# Margin comments on the amorphous-to-crystalline transition thickness

## 1. Beside the inequality: what is being compared

A flat, closed film covers a rigid substrate at fixed temperature. Film and substrate neither mix nor react, and the substrate keeps its structure. Free energies of the film are taken per unit area, and the label $x$ is $c$ for a crystalline film and $a$ for an amorphous one.

The film holds $\nu$ atoms per area, each with the bulk free energy $\mu_x$. Its free surface costs $\gamma^s_x$ and its interface with the substrate costs $\gamma^i_x$. If these two energies do not depend on thickness,

$$F_x=\nu\mu_x+G_x,\qquad G_x=\gamma^s_x+\gamma^i_x. \tag{1}$$

The two films must be compared at equal $\nu$, since crystallisation conserves atoms. With $\Omega$ the volume per atom of the crystal, define the thickness $h=\nu\Omega$ and the free energy released per volume on crystallisation, $g=(\mu_a-\mu_c)/\Omega$. In this convention $g$ is positive when the bulk crystal is the stable phase. Subtraction gives

$$F_c-F_a=G_c-G_a-gh=g\,(h_t-h),\qquad h_t=\frac{G_c-G_a}{g}. \tag{2}$$

For $g>0$ and $G_c>G_a$, the amorphous film is favoured below $h_t$ and the crystalline film above it. For $g>0$ and $G_c\le G_a$, the crystal is favoured at every thickness. If the amorphous phase has a different atomic volume $\Omega_a$, its geometric thickness at the crossing is $h_t\,\Omega_a/\Omega$.

Reading (2) as the equilibrium threshold takes two premises: the $G_x$ are constants, and no partly crystalline film lies below both uniform ones. A stack of two-state layers allows both to be examined.

## 2. Beside "surface and interface energies": a model that produces them

Take $N$ atomic layers with the same spacing $d$ in both states, so that $h=Nd$. Each layer is uniform over the whole area and is either amorphous or crystalline. Layer $k=1$ touches the substrate and layer $k=N$ is the free surface. There are three kinds of term:

- a layer in state $x$ has the internal free energy $f_x$;
- two adjacent layers are bound by $u_{cc}$, $u_{aa}$ or $u_{ac}$, the last being the same in either order;
- the first layer is bound to the substrate by $w_x$.

Binding lowers the free energy. With $\gamma_0$ the surface energy of the bare substrate,

$$F=\gamma_0-w_{x_1}+\sum_{k=1}^{N}f_{x_k}-\sum_{k=1}^{N-1}u_{x_kx_{k+1}}. \tag{3}$$

A uniform film has $N$ layers but $N-1$ bonds between them. Assigning one bond to every layer and giving the surplus bond back,

$$F_x=N\,(f_x-u_{xx})+\left(u_{xx}-w_x+\gamma_0\right). \tag{4}$$

This has the form (1) for every $N\ge1$, and the last bracket is $G_x$. Cleaving a thick stack breaks one bond and creates two surfaces, which fixes the surface energy. The rest of $G_x$ belongs to the interface:

$$\gamma^s_x=\tfrac12u_{xx},\qquad \gamma^i_x=\tfrac12u_{xx}+\gamma_0-w_x.$$

The differences between the two phases are the gain per crystallised layer, the surface excess and the interface excess:

$$\varepsilon=gd=f_a-f_c+u_{cc}-u_{aa},$$

$$\Delta_s=\gamma^s_c-\gamma^s_a=\tfrac12(u_{cc}-u_{aa}),\qquad \Delta_i=\gamma^i_c-\gamma^i_a=\Delta_s+w_a-w_c.$$

Assume $\varepsilon>0$ from here on. The two uniform films cross at

$$N_t=\frac{h_t}{d}=\frac{\Delta_s+\Delta_i}{\varepsilon}=\frac{u_{cc}-u_{aa}+w_a-w_c}{u_{cc}-u_{aa}+f_a-f_c}. \tag{5}$$

The substrate's own surface energy has cancelled, and the substrate acts through the difference $w_a-w_c$. An amorphous stage of at least one layer requires $N_t>1$, that is, $w_a-w_c>f_a-f_c$.

## 3. Beside "amorphous or crystalline": the other states

The stack has $2^N$ states, of which (5) compares two. To list them all, put $n_k=0$ for an amorphous layer and $n_k=1$ for a crystalline one, and define

$$J=\tfrac12(u_{cc}+u_{aa})-u_{ac}.$$

This is the energy of a wall between an amorphous and a crystalline layer, and we assume $J\ge0$. The bond between layers in states $n$ and $n'$ can be written

$$-u=-u_{aa}-\Delta_s\,(n+n')+J\,(n-n')^2,$$

as substitution of the four pairs $(n,n')$ confirms. In the sum over bonds, each inner layer occurs twice and each end layer once, so

$$\sum_{k=1}^{N-1}(n_k+n_{k+1})=2\sum_{k=1}^{N}n_k-n_1-n_N.$$

Let $\Phi$ be the free energy (3) measured from that of the fully amorphous film. Collecting terms,

$$\Phi=-\varepsilon\sum_{k=1}^{N}n_k+\Delta_i\,n_1+\Delta_s\,n_N+J\sum_{k=1}^{N-1}(n_{k+1}-n_k)^2. \tag{6}$$

The uniform crystal has $\Phi_c=\Delta_i+\Delta_s-N\varepsilon$, which is (2) again. The wall energy $J$ appears in neither uniform state.

## 4. Beside "favoured": the minimum over all states

Add $N\varepsilon$ to (6). The first term becomes $\varepsilon\sum_k(1-n_k)$, a cost of $\varepsilon$ for each amorphous layer.

Now consider any state with at least one crystalline layer. If its bottom layer is crystalline, that end costs $\Delta_i$. If its bottom layer is amorphous, that layer costs $\varepsilon$, and there is a wall beneath the lowest crystalline layer that costs $J$. The same alternatives hold at the top, with $\Delta_s$ in place of $\Delta_i$. The layers and walls counted at the two ends are distinct, and every remaining term is non-negative. Therefore

$$\Phi\ge\Delta_i^*+\Delta_s^*-N\varepsilon,\qquad \Delta_{i}^*=\min(\Delta_{i},\,J+\varepsilon),\quad \Delta_{s}^*=\min(\Delta_{s},\,J+\varepsilon). \tag{7}$$

For $N\ge3$ the bound is reached by making all inner layers crystalline and giving each end its cheaper alternative. The one state left out is the fully amorphous film, with $\Phi=0$. The solution for $N\ge3$ is thus

$$\Phi_{\min}=\min\!\left(0,\;\Delta_i^*+\Delta_s^*-N\varepsilon\right),\qquad h_t^*=\frac{\Delta_i^*+\Delta_s^*}{g}, \tag{8}$$

where $h_t^*$ is the thickness at which the second entry passes through zero. Comparison with the general statement gives two cases.

**Costly walls.** Suppose that

$$\Delta_i<J+\varepsilon\quad\text{and}\quad\Delta_s<J+\varepsilon. \tag{9}$$

Then the uniform crystal reaches the bound for every $N\ge1$, and every mixed state lies above it. The equilibrium state passes directly from fully amorphous to fully crystalline, and $h_t^*=h_t$. Under (9), equation (2) is the exact solution of the model.

**Cheap walls.** If $\Delta_i>J+\varepsilon$, the crystal lowers its free energy by keeping one amorphous layer next to the substrate. Call this the buffered state. With a crystalline top layer it has

$$\Phi_b=J+\Delta_s-(N-1)\,\varepsilon.$$

A second amorphous layer would cost a further $\varepsilon$ and save nothing. The threshold (8) keeps the form of (2), provided that $G_c$ is replaced by $G_c^*=G_a+\Delta_i^*+\Delta_s^*$, which counts the retained layer as part of the interface. Since $\Delta^*\le\Delta$ at each end, $h_t^*\le h_t$. The $G_c$ in the threshold must therefore be that of the crystalline film with its boundaries in their lowest state.

## 5. Beside the formula: numbers

Let the stack stand for a Cr film on amorphous Ge. All parameters in the following table are assumed, so the results belong to the model and are not properties of these two materials.

| Assumed parameter | Value |
|---|---|
| $d$ | 0.2 nm |
| $f_c-f_a$ | 0.2 J/m² |
| $u_{cc}$ | 4.3 J/m² |
| $u_{aa}$ | 4.0 J/m² |
| $u_{ac}$, set I | 3.75 J/m² |
| $u_{ac}$, set II | 3.95 J/m² |
| $w_c$ | 2.5 J/m² |
| $w_a$ | 2.75 J/m² |
| $\gamma_0$ | 1.0 J/m² |

Both sets give $G_c$ = 2.80 J/m² and $G_a$ = 2.25 J/m². Each exceeds $\gamma_0$, so covering the substrate costs free energy: the closed film is a constraint imposed on both phases. The difference $G_c-G_a$ consists of $\Delta_s$ = 0.15 J/m² and $\Delta_i$ = 0.40 J/m². The gain per layer is $\varepsilon$ = 0.10 J/m², which corresponds to $g$ = 5.0 × 10⁸ J/m³. Equation (2) then gives $h_t$ = 1.10 nm, or $N_t$ = 5.5.

The competing free energies near the crossing follow, in J/m². The amorphous film lies at zero.

| $N$ | $h$ (nm) | $\Phi_c$, both sets | $\Phi_b$, set I | $\Phi_b$, set II |
|---|---|---|---|---|
| 4 | 0.8 | 0.15 | 0.25 | 0.05 |
| 5 | 1.0 | 0.05 | 0.15 | -0.05 |
| 6 | 1.2 | -0.05 | 0.05 | -0.15 |

In set I, $J$ = 0.40 J/m² and condition (9) holds. The equilibrium film is amorphous up to five layers and fully crystalline from six layers on, as (2) states.

In set II, $J$ = 0.20 J/m², and $J+\varepsilon$ lies between $\Delta_s$ and $\Delta_i$. At five layers the buffered state is already below the amorphous film, while the uniform crystal is still above it. The threshold is $h_t^*$ = 0.90 nm. The two sets share $g$, $G_c$ and $G_a$ for the uniform films, so these three numbers do not by themselves determine the equilibrium threshold.

The free energy $\Phi$ of the uniform crystal and of the buffered state is plotted against $h=Nd$ for both sets, with $N$ treated as continuous. The three lines share the slope $-g$, so the wall energy decides which state is lower at every thickness. In set I the buffered state lies above the crystal, which falls below the amorphous film at $h_t$ = 1.10 nm; in set II it lies below the crystal and reaches zero already at $h_t^*$ = 0.90 nm.

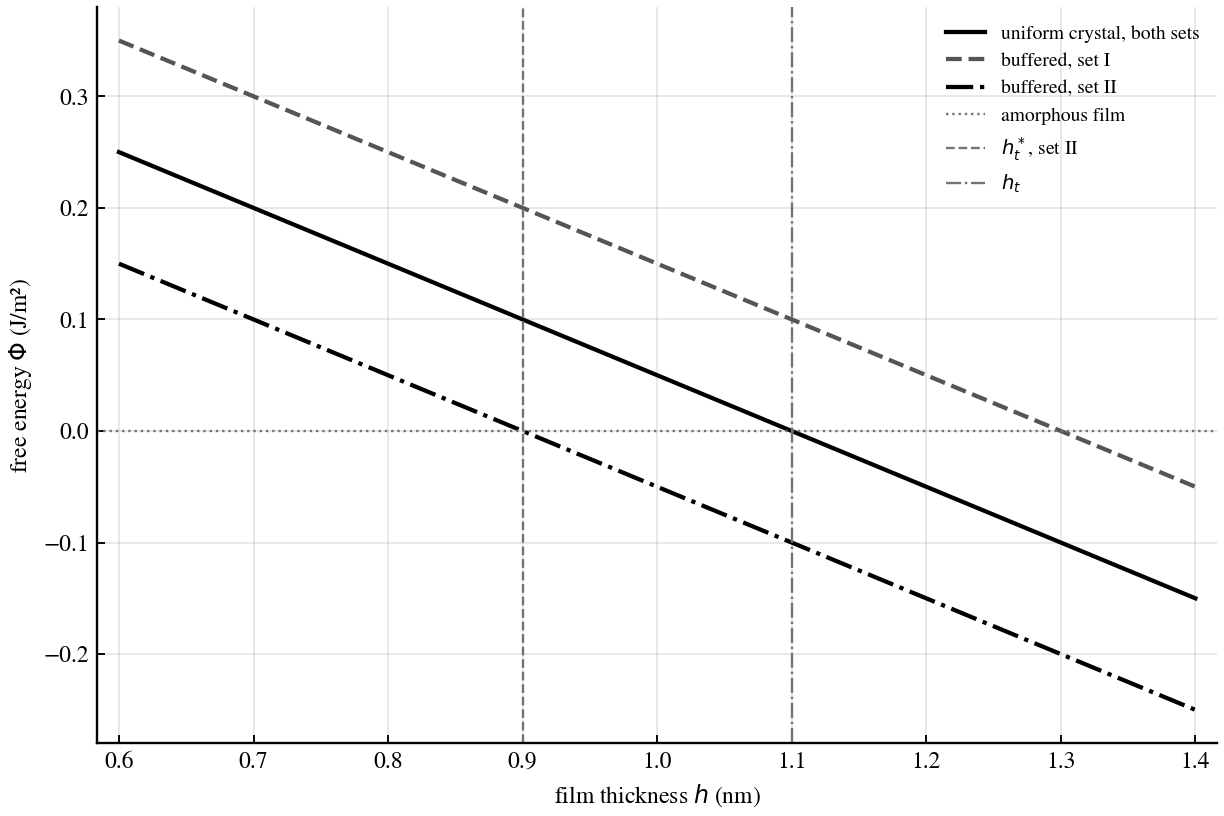

## 6. Beside "constant": the range of the bonds

The $G_x$ of (4) are independent of $N$ because the bonds join adjacent layers. To see the effect of a longer range, compare the two uniform films again. Let two crystalline layers $m$ spacings apart be bound more strongly than two amorphous ones by $v\,q^{m-1}$, with $v>0$ and $0<q<1$. The substrate still binds to the first layer alone. There are $N-m$ pairs at separation $m$, and

$$\sum_{m=1}^{N-1}(N-m)\,v\,q^{m-1}=\frac{Nv}{1-q}-\frac{v\,(1-q^N)}{(1-q)^2}.$$

The term proportional to $N$ belongs to the bulk, so $\varepsilon=f_a-f_c+v/(1-q)$. The constant term belongs to the two ends, so $2\Delta_s=v/(1-q)^2$, with $\Delta_i=\Delta_s+w_a-w_c$ as before. One term is left over:

$$\Phi_c=\Delta_i+\Delta_s-N\varepsilon-2\Delta_s\,q^N. \tag{10}$$

The difference $G_c-G_a$ has become a function of thickness, which approaches its thick-film value from below. Treat $N$ as continuous, and put $\lambda=-\ln q$ and $y=\lambda(N-N_t)$. The condition $\Phi_c=0$ becomes $ye^y=-2\lambda\Delta_s q^{N_t}/\varepsilon$. If the right side is at least $-1/e$, the upper root is

$$N_q=N_t+\frac1\lambda\,W_0\!\left(-\frac{2\lambda\Delta_s}{\varepsilon}\,q^{N_t}\right), \tag{11}$$

where $W_0$ is the principal branch of the Lambert function. It is negative for a negative argument, so the crossing moves to a smaller thickness.

Assume $q$ = 0.6, and choose $v$ and $f_c-f_a$ so that $\varepsilon$, $\Delta_s$ and $\Delta_i$ keep their values from comment 5. The crossing then lies at $N_qd$ = 1.06 nm, compared with 1.10 nm from the thick-film energies.

## 7. Beside $g$: elastic energy belongs in the denominator

Return to bonds between adjacent layers. Let the crystalline layers carry an equal biaxial strain $\eta$, with no stress normal to the film, and let the amorphous layers be unstrained. For linear elasticity that is isotropic in the plane, the stress along each of the two in-plane axes is $M\eta$, where $M$ is the biaxial modulus. Each axis stores $\tfrac12M\eta^2$ per volume, so $f_c$ rises by $M\eta^2d$. Assume that the bonds $u$ and $w$ do not depend on strain, so that $G_c$, $G_a$ and $J$ keep their values. The uniform films then cross at

$$h_t(\eta)=\frac{G_c-G_a}{g-M\eta^2},\qquad M\eta^2<g. \tag{12}$$

Under this assumption, tension and compression raise the threshold equally. With the assumed values $M$ = 300 GPa and $\eta$ = 0.01, it is 1.17 nm. Set I still satisfies (9) with the reduced $\varepsilon$, so this is also its equilibrium threshold.

## 8. Beside "transition": how sharp, and whether it happens

For an unstrained patch of area $A$ whose layers switch as wholes, a state has the Boltzmann weight $\exp(-A\Phi/k_BT)$. The probabilities of the two uniform states are in the ratio

$$\frac{P_c}{P_a}=\exp\!\left[\frac{A\,g\,(h-h_t)}{k_BT}\right].$$

Each added layer raises the logarithm of this ratio by $A\varepsilon/k_BT$. For $A$ = 100 nm² at 300 K, the step is 2400. As $A\to\infty$ at fixed $N$, each of the finitely many states above the minimum loses its weight, which justifies the minimisation in comment 4.

Lying above the minimum does not make the amorphous film unstable. For $N\ge3$, equation (6) gives the cost of crystallising a single layer of it: $\Delta_s+J-\varepsilon$ at the surface, $\Delta_i+J-\varepsilon$ at the substrate and $2J-\varepsilon$ in the interior. In set I these are 0.45, 0.70 and 0.70 J/m². All three are positive, and none contains $N$. With set I, the amorphous film therefore remains a local minimum against single-layer changes at every thickness above $h_t$. Equation (2) gives the thickness beyond which complete crystallisation lowers the free energy, and it contains no rate at which that change takes place.